# Where hydrogen keeps its diamagnetism

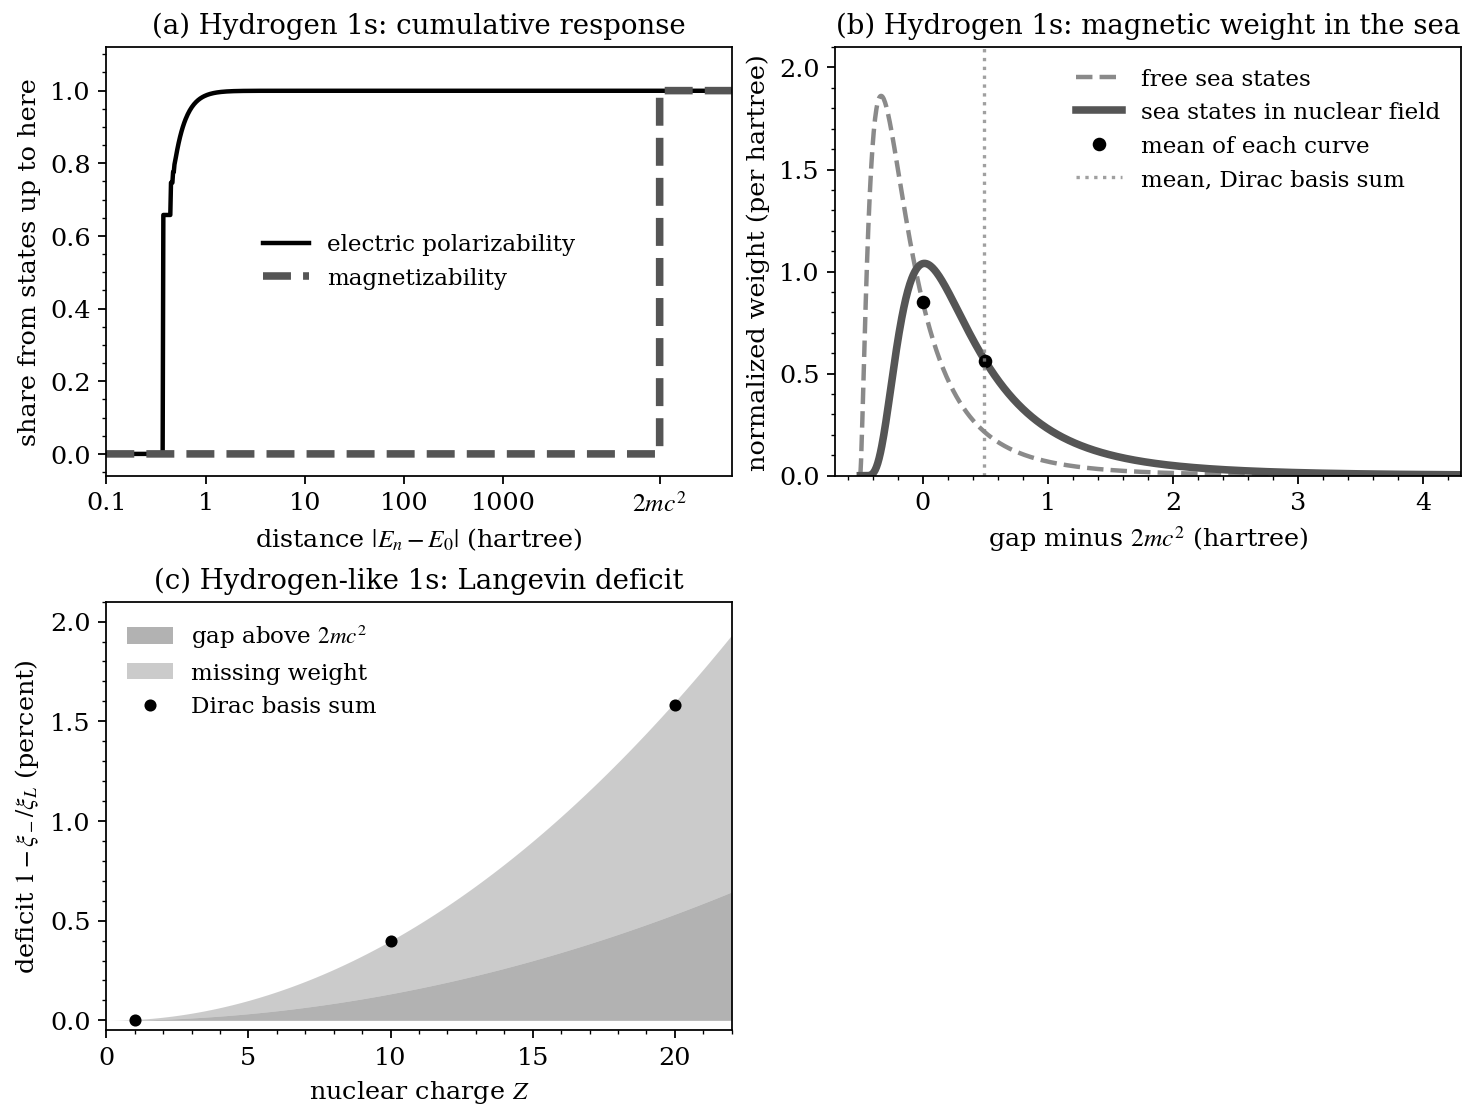

*The notes use atomic units: $\hbar$, the electron charge and the electron mass $m$ are 1, and the speed of light $c$ is 137. The curves and bands are leading-order results for one electron and a point nucleus. The "Dirac basis sum" marks come from explicit sums over relativistic states in a finite basis.*

**Panel (a), the tall black riser just below 0.4 hartree.** This is the 1s→2p excitation, at 0.375 hartree. It alone lifts the electric polarizability to about 0.66 of its total, which is 4.5. Each state contributes its oscillator strength divided by the energy squared, so the riser gives the strength of the line: $0.66\times4.5\times0.375^2\approx0.42$. The smaller steps and the smooth rise are higher levels and ionized states. By 2 hartree almost everything has been collected, as intuition about energy denominators would suggest.

**Panel (a), the dashed riser at $2mc^2$.** The magnetizability, meaning the energy response quadratic in the field $B$, waits until a distance 100,000 times greater. The horizontal axis hides a direction: the states behind the black curve lie above the electron, while these lie below it, in the Dirac sea of negative-energy states. Mixing with states below pushes the energy up, and a rise in energy is diamagnetism.

The remoteness costs nothing because the coupling grows too. In the Dirac equation the vector potential $\mathbf A$ enters only linearly, multiplied by $c$. The summed squared coupling is $c^2\langle A^2\rangle$; divided by the gap $2c^2$, it leaves $\langle A^2\rangle/2$, the familiar diamagnetic term of Schrödinger theory. The sea is filled, so no electron actually drops into it. The electron instead blocks a virtual pair excitation of the vacuum, which has the same effect on the energy.

**Panel (a), the dashed line lying on zero.** Stop the sum anywhere along this stretch and hydrogen has no diamagnetism. That is what happens in a relativistic calculation that discards the field-free negative-energy states and puts nothing in their place. The clean split holds with the origin of $\mathbf A$ at the nucleus. Moving the origin shifts contributions between the two sets of states, although their total stays fixed.

**Panel (a), the black line where it passes $2mc^2$.** The sea is left out of this curve, and an estimate shows why that is safe. A uniform electric field couples the electron to the sea so weakly that the energy changes by only $1/(8c^4)$ per unit field squared, against 2.25 from ordinary states. The ratio is about $2\times10^{-10}$. The same distant states are negligible for one field and indispensable for the other.

**Panel (b), the left-hand feet of the curves.** Here the dashed riser of (a) is magnified until it has a shape. Both distributions can begin only at −0.5 hartree, because the 1s electron is bound by that amount. The dashed curve, for free sea states, climbs at once. The solid one stays near the axis until about −0.4.

A missing sea electron is a positron, and the nucleus repels positrons. Near the threshold the positron is slow and hardly penetrates to where the 1s electron lives, so the coupling is suppressed.

**Panel (b), the two black dots.** Switching on the nuclear field moves the mean from 0 to 0.5 hartree. That shift is the average repulsion $\langle1/r\rangle$, but not the average over the 1s orbital, which would be 1. The vector potential grows with distance from the field axis, so it multiplies the orbital by that distance and favours its outer parts. For the resulting function the average is exactly one half.

The dotted line lies slightly to the left of 0.5. Don't interpret the offset: the mean gap behind it is given as 1.000013 times $2mc^2$, and rounding in the last digit allows about 0.02 hartree either way.

**Panel (c), the darker band at $Z=20$.** The vertical axis shows how far the sea's contribution falls short of the Langevin formula, which takes diamagnetism from the mean square radius alone. The darker band is the dot at 0.5 hartree from (b), carried to heavier one-electron ions. Energies scale as $Z^2$, so the mean excess becomes $0.5\times400=200$ hartree. Divided by $2mc^2\approx37{,}560$ hartree, this gives 0.53 percent, the height of the band.

**Panel (c), the lighter band above it.** This part is about twice as thick, and its cause is less obvious: some coupling strength never reaches the sea. The total over all states is fixed at $c^2\langle A^2\rangle$, which for 1s equals $c^2B^2/(2Z^2)$. One of those states is the 1s state itself. Its coupling to itself is the ordinary Zeeman energy of the spin, $B/2$ in size, whose square is $B^2/4$.

The fraction taken is therefore $Z^2/(2c^2)$, or 1.07 percent at $Z=20$. Together the two bands give 1.60 percent; the explicit sum gives 1.58. Two thirds of the Langevin deficit is thus strength that the electron's own spin moment has already claimed, as an energy linear in the field.